# Why is the Bragg–Williams free energy an upper bound, and how does it apply to an antiferromagnet?

## Question

I want to treat a uniaxial antiferromagnet (I have FeF₂ in mind) as two sublattices of Ising spins. My notes write down the Bragg–Williams free energy per site,

$$-\frac{zJ}{2}m^2-hm+kT\left[\frac{1+m}{2}\ln\frac{1+m}{2}+\frac{1-m}{2}\ln\frac{1-m}{2}\right],$$

minimise it with respect to $m$, and quote a transition at $kT_c=zJ$ with a heat-capacity jump of $3k/2$ per site. They call the expression a "variational bound" but give no proof.

1. Why does it lie above the true free energy, even for an $m$ that is not the minimiser?
2. It looks like the formula for a ferromagnet. What do $m$ and $h$ mean in an antiferromagnet, and could I do better by letting $m$ vary from site to site?
3. How do $T_c$ and the jump follow, and does the bound carry over to the heat capacity?

## Answer

Your expression is the mean energy minus $T$ times the entropy, per site, of a probability distribution in which the spins are independent. For any distribution, that combination exceeds the true free energy by $kT$ times a relative entropy, and a relative entropy cannot be negative. Sections 1 to 4 prove this, section 5 deals with a site-dependent $m$, and sections 6 to 9 draw the thermodynamic consequences.

### 1. Premises and conventions

- There are $N$ sites, with $N$ finite, divided into two sublattices A and B of $N/2$ sites each. Every site has $z$ neighbours, all on the other sublattice. There are therefore $Nz/2$ bonds, and a sum over $\langle ij\rangle$ counts each bond once.
- Each site carries a variable $S_i=\pm1$, the direction of its moment along the easy axis.
- Neighbours interact antiferromagnetically with a strength $J>0$, so that a parallel pair has energy $+J$ and an antiparallel pair $-J$.
- A staggered field $h$, measured in energy units, favours $S_i=+1$ on A and $S_i=-1$ on B when it is positive. There is no uniform field.
- The spins are in canonical equilibrium at a temperature $T>0$. Neither $J$ nor $h$ depends on $T$, and $k$ is Boltzmann's constant.

With $\eta_i=+1$ on A and $\eta_i=-1$ on B, the energy of a configuration is

$$E=J\sum_{\langle ij\rangle}S_iS_j-h\sum_i\eta_iS_i .\tag{1}$$

The partition function, the equilibrium distribution and the true free energy are

$$Z=\sum_{\text{conf.}}e^{-E/kT},\qquad P=\frac{e^{-E/kT}}{Z},\qquad F=Nf=-kT\ln Z .\tag{2}$$

### 2. Why the formula looks ferromagnetic

Define $\sigma_i=\eta_iS_i$, which reverses the sign convention on sublattice B. Every bond joins A to B, so $\eta_i\eta_j=-1$ and $S_iS_j=-\sigma_i\sigma_j$ on every bond. Equation (1) becomes

$$E(\sigma)=-J\sum_{\langle ij\rangle}\sigma_i\sigma_j-h\sum_i\sigma_i .\tag{3}$$

This is the energy of an Ising ferromagnet in a uniform field $h$. The change of variables relabels the $2^N$ configurations one to one, so it leaves $Z$ unchanged.

A common mean value $\langle\sigma_i\rangle=m$ means $\langle S_i\rangle=+m$ on A and $\langle S_i\rangle=-m$ on B. Thus $m$ is the **staggered magnetisation** per site, the net magnetisation of such a state is zero, and $h$ is the field conjugate to $m$. A uniform field would add a term proportional to $\sum_iS_i=\sum_i\eta_i\sigma_i$, which has a different form from the last term of (3), so it cannot be substituted for $h$.

### 3. The variational inequality

Let $p(\sigma)\ge0$ be any normalised distribution over the configurations. With the convention $0\ln0=0$, define its mean energy, its Gibbs entropy and its free-energy functional:

$$U[p]=\sum_\sigma pE,\qquad \mathcal S[p]=-k\sum_\sigma p\ln p,\qquad \mathcal F[p]=U[p]-T\mathcal S[p].$$

Taking the logarithm of $P$ in (2) gives $E(\sigma)=F-kT\ln P(\sigma)$. Insert this in $U[p]$ and use $\sum_\sigma p=1$:

$$\mathcal F[p]=F+kT\,D,\qquad D=\sum_\sigma p\ln\frac{p}{P}.\tag{4}$$

The quantity $D$ is the relative entropy of $p$ with respect to $P$.

To find its sign, use $\ln y\le y-1$ for $y>0$. This holds because $y-1-\ln y$ has the positive second derivative $1/y^2$ and vanishes together with its first derivative at $y=1$, which is therefore its single zero. Apply it with $y=P/p$ to every configuration that has $p>0$:

$$-D=\sum_{p>0}p\ln\frac{P}{p}\le\sum_{p>0}(P-p)=\sum_{p>0}P-1\le0 .$$

Equality requires $P/p=1$ in every term and no equilibrium weight outside the sum, which means $p=P$. We have obtained the Gibbs variational principle:

$$F\le\mathcal F[p]\quad\text{for every }p,\qquad F=\mathcal F[p]\iff p=P.\tag{5}$$

No stationarity condition on $p$ entered the proof. Any trial distribution gives an upper bound, and minimising over a family of them selects the lowest bound in that family.

### 4. The product trial distribution

Choose the spins to be independent. The distribution of a variable with values $\pm1$ is fixed by its mean, so the most general distribution of independent spins is

$$p(\sigma)=\prod_{i=1}^Np_i(\sigma_i),\qquad p_i(\sigma_i)=\frac{1+m_i\sigma_i}{2},\qquad -1\le m_i\le1 .\tag{6}$$

Each factor sums to 1 and gives $\sum_{\sigma_i}\sigma_ip_i=m_i$.

**Energy.** For two different sites the sum over configurations factorises, so $\langle\sigma_i\sigma_j\rangle=m_im_j$ in the trial distribution. Averaging the full energy (3) gives

$$U[p]=-J\sum_{\langle ij\rangle}m_im_j-h\sum_im_i .\tag{7}$$

**Entropy.** The logarithm of the product is $\sum_i\ln p_i(\sigma_i)$. In the average of the $i$-th term, all the other spins sum to 1. Hence $\mathcal S[p]=\sum_is(m_i)$, where

$$s(m)=-k\left[\frac{1+m}{2}\ln\frac{1+m}{2}+\frac{1-m}{2}\ln\frac{1-m}{2}\right].\tag{8}$$

This function is even, with $s(0)=k\ln2$ and $s(\pm1)=0$.

Now set every $m_i$ equal to $m$. The $Nz/2$ bonds contribute $-NzJm^2/2$ to the energy, and the field contributes $-Nhm$. Dividing (5) by $N$ gives

$$\boxed{\,f\le\varphi(m)\equiv-\frac{zJ}{2}m^2-hm+kT\left[\frac{1+m}{2}\ln\frac{1+m}{2}+\frac{1-m}{2}\ln\frac{1-m}{2}\right]}\tag{9}$$

for every $m$ in $[-1,1]$. This answers your first question. The right-hand side does not contain $N$, so the inequality also holds for the limit of $f$ along any sequence of growing lattices for which that limit exists.

The lowest of these bounds is the Bragg–Williams free energy,

$$f_{\rm BW}(T,h)=\min_{-1\le m\le1}\varphi(m).$$

### 5. A site-dependent m does not lower the bound

Return to arbitrary $m_i$ and write, on each bond,

$$-m_im_j=\tfrac12(m_i-m_j)^2-\tfrac12\left(m_i^2+m_j^2\right).$$

Each site belongs to $z$ bonds, so $\sum_{\langle ij\rangle}(m_i^2+m_j^2)=z\sum_im_i^2$. Equations (7) and (8) then combine into

$$\mathcal F[p]=\sum_i\varphi(m_i)+\frac J2\sum_{\langle ij\rangle}(m_i-m_j)^2\ \ge\ Nf_{\rm BW}.\tag{10}$$

The inequality follows because each $\varphi(m_i)$ is at least $f_{\rm BW}$ and, for $J>0$, the second sum is non-negative. Equality is reached by giving all sites the same minimiser of $\varphi$.

Thus $Nf_{\rm BW}$ is the minimum over **all** product distributions. The pattern of equal and opposite sublattice magnetisations comes out of the minimisation, and a lower bound than this one would need a trial distribution with correlations between spins. That completes the answer to your second question.

### 6. The condition for the minimum

Differentiating (8) gives

$$s'(m)=-\frac k2\ln\frac{1+m}{1-m}=-k\,\operatorname{artanh}m,$$

and therefore

$$\varphi'(m)=-zJm-h+kT\operatorname{artanh}m,\qquad \varphi''(m)=-zJ+\frac{kT}{1-m^2}.\tag{11}$$

The function $\varphi$ is continuous on $[-1,1]$, so it attains a minimum. Its slope tends to $-\infty$ as $m\to-1$ and to $+\infty$ as $m\to+1$, so it decreases on moving inward from either end. The minimum is therefore interior and satisfies $\varphi'=0$, that is,

$$\boxed{\,m=\tanh\frac{zJm+h}{kT}\,}\tag{12}$$

Put $x=(zJm+h)/kT$. With $m=\tanh x$, each factor of (6) becomes $e^{x\sigma_i}/(2\cosh x)$. The best independent spins are thus distributed as if each one sat in the field $zJm+h$, which is the molecular field.

The same form of the factors gives $s=k[\ln(2\cosh x)-mx]$. Insert this in (9) and use $kTx=zJm+h$. The terms in $hm$ cancel, leaving

$$f_{\rm BW}=\frac{zJ}{2}m^2-kT\ln\left(2\cosh\frac{zJm+h}{kT}\right),\tag{13}$$

where $m$ is the minimising solution of (12).

For $h>0$ that solution is identified as follows. Since $\varphi(m)-\varphi(-m)=-2hm$, the minimum lies at $m\ge0$. On $[0,1)$ the function $\varphi'$ is convex, starts at $-h<0$ and tends to $+\infty$, so it has a single zero there. The minimiser is the unique positive root of (12), and the case $h<0$ follows by reversing the signs of $m$ and $h$.

### 7. The transition temperature

From here on take $h=0$, and define $t=kT/zJ$. The slope in (11) can be written

$$\varphi'(m)=kT\,m\left[g(m)-\frac1t\right],\qquad g(m)=\frac{\operatorname{artanh}m}{m}=1+\frac{m^2}{3}+\frac{m^4}{5}+\cdots\tag{14}$$

All the coefficients of the series are positive, so $g$ rises strictly from 1 to infinity as $m$ goes from 0 to 1. There are two cases.

- **For $t\ge1$**, the bracket is positive at every $m\ne0$. The slope has the sign of $m$, the minimum is at $m=0$, and $f_{\rm BW}=-kT\ln2$.
- **For $t<1$**, the bracket vanishes at a single value $m_0$ in $(0,1)$. The slope is negative between 0 and $m_0$ and positive beyond it. Hence $m=0$ is a local maximum, and there are two equal minima at $\pm m_0$, which differ by reversal of all the moments.

The minimiser therefore acquires a staggered magnetisation below the temperature given by

$$\boxed{\,kT_c=zJ\,}\tag{15}$$

This is the Néel temperature of the Bragg–Williams description, and $t=T/T_c$.

To see how the order sets in, invert the series in $g(m_0)=1/t$:

$$t=1-\frac{m_0^2}{3}-\frac{4m_0^4}{45}+O(m_0^6).$$

With $\tau=1-t$ this reads $m_0^2=3\tau-\tfrac{4}{15}m_0^4+O(m_0^6)$. Substituting the leading term $3\tau$ on the right gives

$$m_0^2=3\tau-\frac{12}{5}\tau^2+O(\tau^3).\tag{16}$$

The order parameter rises continuously from zero, as the square root of $T_c-T$.

### 8. The heat-capacity jump

Below $T_c$, equation (14) gives $\varphi''(m_0)=kT\,m_0\,g'(m_0)>0$. By the implicit function theorem, $m_0$ is then a differentiable function of $T$. The entropy that belongs to $f_{\rm BW}$ is

$$-\frac{df_{\rm BW}}{dT}=-\left.\frac{\partial\varphi}{\partial T}\right|_{m_0}-\varphi'(m_0)\frac{dm_0}{dT}=s(m_0),$$

because $\varphi'(m_0)=0$. It coincides with the entropy of the best trial distribution. The energy and heat capacity per site follow:

$$u=f_{\rm BW}+Ts(m_0)=-\frac{zJ}{2}m_0^2,\qquad c=\frac{du}{dT}=-\frac k2\,\frac{d(m_0^2)}{dt}.\tag{17}$$

Since $m_0\to0$ at $T_c$, both $u$ and $s$ are continuous there, and there is no latent heat.

For the derivative, write (12) as $t\operatorname{artanh}m_0=m_0$ and differentiate with respect to $t$:

$$\frac{m_0}{t}+\frac{t}{1-m_0^2}\frac{dm_0}{dt}=\frac{dm_0}{dt}\quad\Longrightarrow\quad\frac{dm_0}{dt}=-\frac{m_0(1-m_0^2)}{t\,(t-1+m_0^2)}.$$

Equation (17) then gives

$$\frac ck=\frac{m_0^2\,(1-m_0^2)}{t\,(t-1+m_0^2)}\qquad(T<T_c).\tag{18}$$

Above $T_c$ the minimiser is $m=0$, so $u=0$ and $c=0$. Just below $T_c$, inserting (16) in (17) with $d/dt=-d/d\tau$ gives

$$\frac ck=\frac32-\frac{12}{5}\tau+O(\tau^2).$$

The jump per site is therefore

$$\boxed{\,\Delta c=c(T_c^-)-c(T_c^+)=\tfrac32k\,}\tag{19}$$

It is independent of $z$ and $J$, because these enter (18) through $t$ alone. As $T\to0$, the condition $g(m_0)=1/t$ forces $m_0\to1$ and hence $s\to0$. It follows that $\int_0^{T_c}(c/T)\,dT=k\ln2$: the trial distribution has gained its full spin entropy by the time it reaches $T_c$.

### 9. What is bounded and what is not

**The bound is strict for finite $N$.** Take two neighbouring spins, hold all the others fixed, and form the ratio of probabilities $p_{++}p_{--}/(p_{+-}p_{-+})$ for the four states of the pair. For a product distribution with $-1<m<1$ the ratio is 1. For the equilibrium distribution the terms linear in either spin cancel, and the ratio is $e^{4J/kT}>1$. So $P$ differs from the best product distribution, and (5) gives $f<f_{\rm BW}$. By (4), the gap is $kT$ times the relative entropy per site.

**The inequality does not pass to the heat capacity.** A ring with an even number of sites satisfies the premises with $z=2$ and provides a counterexample. Put $K=J/kT$ and $h=0$, and write each bond factor as

$$e^{K\sigma_i\sigma_j}=\cosh K+\sigma_i\sigma_j\sinh K .$$

Expand the product over bonds. A term survives the sum over configurations when every spin occurs in it an even number of times. On a ring this leaves two terms, the one with $\cosh K$ from every bond and the one with $\sinh K$ from every bond:

$$Z=(2\cosh K)^N+(2\sinh K)^N .$$

Since $\tanh K<1$, the limit $N\to\infty$ gives

$$f_{\rm ring}=-kT\ln(2\cosh K),\qquad c_{\rm ring}=-T\frac{d^2f_{\rm ring}}{dT^2}=\frac{kK^2}{\cosh^2K}.\tag{20}$$

For $kT\ge2J$ we have $f_{\rm BW}-f_{\rm ring}=kT\ln\cosh K>0$, in agreement with (9). In the same range $c_{\rm ring}$ is positive, while the Bragg–Williams heat capacity is zero above $T_c$. At $T_c$, where $K=1/2$, the ring has $c_{\rm ring}<k/4$, while the Bragg–Williams value approaches $3k/2$ from below $T_c$. The Bragg–Williams heat capacity is thus neither an upper nor a lower bound.

Moreover, $f_{\rm ring}$ is analytic at every $T>0$, so inequality (9) does not by itself establish a transition. This settles your third question: (9) is a statement about the true free energy of any system that meets the premises of section 1, whereas (12), (15) and (19) describe its best product approximation.

### 10. Numerical illustration

Take a model uniaxial antiferromagnet with an assumed coordination number $z$ = 8 and an assumed coupling $J/k$ = 10 K, that is, $J$ = 0.862 meV, at $h=0$. The results below belong to this model and are not data for FeF₂.

Equation (15) gives $T_c$ = 80.0 K. For one mole of magnetic sites, (19) gives a jump of $3R/2$ = 12.5 J/(mol K), where $R$ is the gas constant. The entropy gained between zero temperature and $T_c$ is $R\ln2$ = 5.76 J/(mol K).

The bound is the same for every system with these values of $z$ and $J$, so we can compare it with one whose partition function can be summed. Take $z$ sites on each sublattice and join every A site to every B site. If $n$ of the A spins point up, their sum is $2n-z$. Each B spin then contributes a factor $2\cosh[J(2n-z)/kT]$, and the true free energy per site of this cluster is

$$f_{\rm cl}=-\frac{kT}{2z}\ln\sum_{n=0}^{z}\binom zn\left[2\cosh\frac{J(2n-z)}{kT}\right]^z .\tag{21}$$

In the table, $m_0$ comes from (12), $s$ from (8), $c$ from (18), $f_{\rm BW}$ from (13) and $f_{\rm cl}$ from (21). The row at $T_c$ gives the limit from below.

| $T$ (K) | $m_0$ | $s/k$ | $c/k$ | $f_{\rm BW}/k$ (K) | $f_{\rm cl}/k$ (K) |
|---|---|---|---|---|---|
| 20 | 0.9993 | 0.003 | 0.022 | -40.01 | -40.87 |
| 40 | 0.9575 | 0.103 | 0.366 | -40.79 | -42.58 |
| 60 | 0.7755 | 0.351 | 0.909 | -45.13 | -48.52 |
| 76 | 0.3795 | 0.619 | 1.380 | -52.83 | -56.90 |
| 80 | 0 | 0.693 | 3/2 | -55.45 | -59.28 |
| 100 | 0 | 0.693 | 0 | -69.31 | -71.92 |

In every row $f_{\rm cl}<f_{\rm BW}$, as section 9 requires.

At $T$ = 60 K, the disordered trial state gives $\varphi(0)/k=-T\ln2$ = -41.59 K, and the fully ordered one gives $\varphi(1)/k=-zJ/2k$ = -40.00 K. Both are valid upper bounds. The minimiser, with sublattice magnetisations of ±0.776, lowers the bound to $f_{\rm BW}/k$ = -45.13 K. The true free energy of the cluster, divided by $k$, lies a further 3.39 K below it. By (4), this gap corresponds to a relative entropy $D/N$ = 0.0566 per site between the best product distribution and the equilibrium distribution of the cluster.

The temperature is varied in the figure, which compares the bounds $\varphi(0)$, $\varphi(1)$ and $f_{\rm BW}$ with the true free energy $f_{\rm cl}$ of the cluster at $z$ = 8, $J/k$ = 10 K and $h=0$. The lowest bound, $f_{\rm BW}$, approaches $\varphi(1)$ at low temperature and joins $\varphi(0)$ without a kink at $T_c$ = 80.0 K. The curve of $f_{\rm cl}$ stays below all three at every temperature, as (9) requires whether or not $m$ is the minimiser.

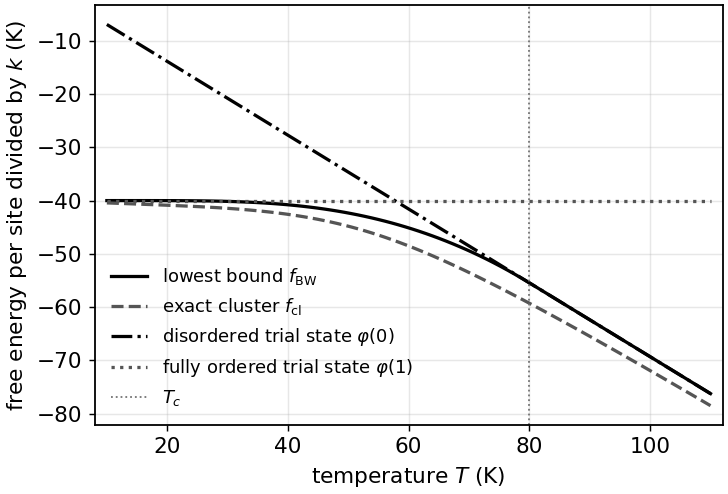

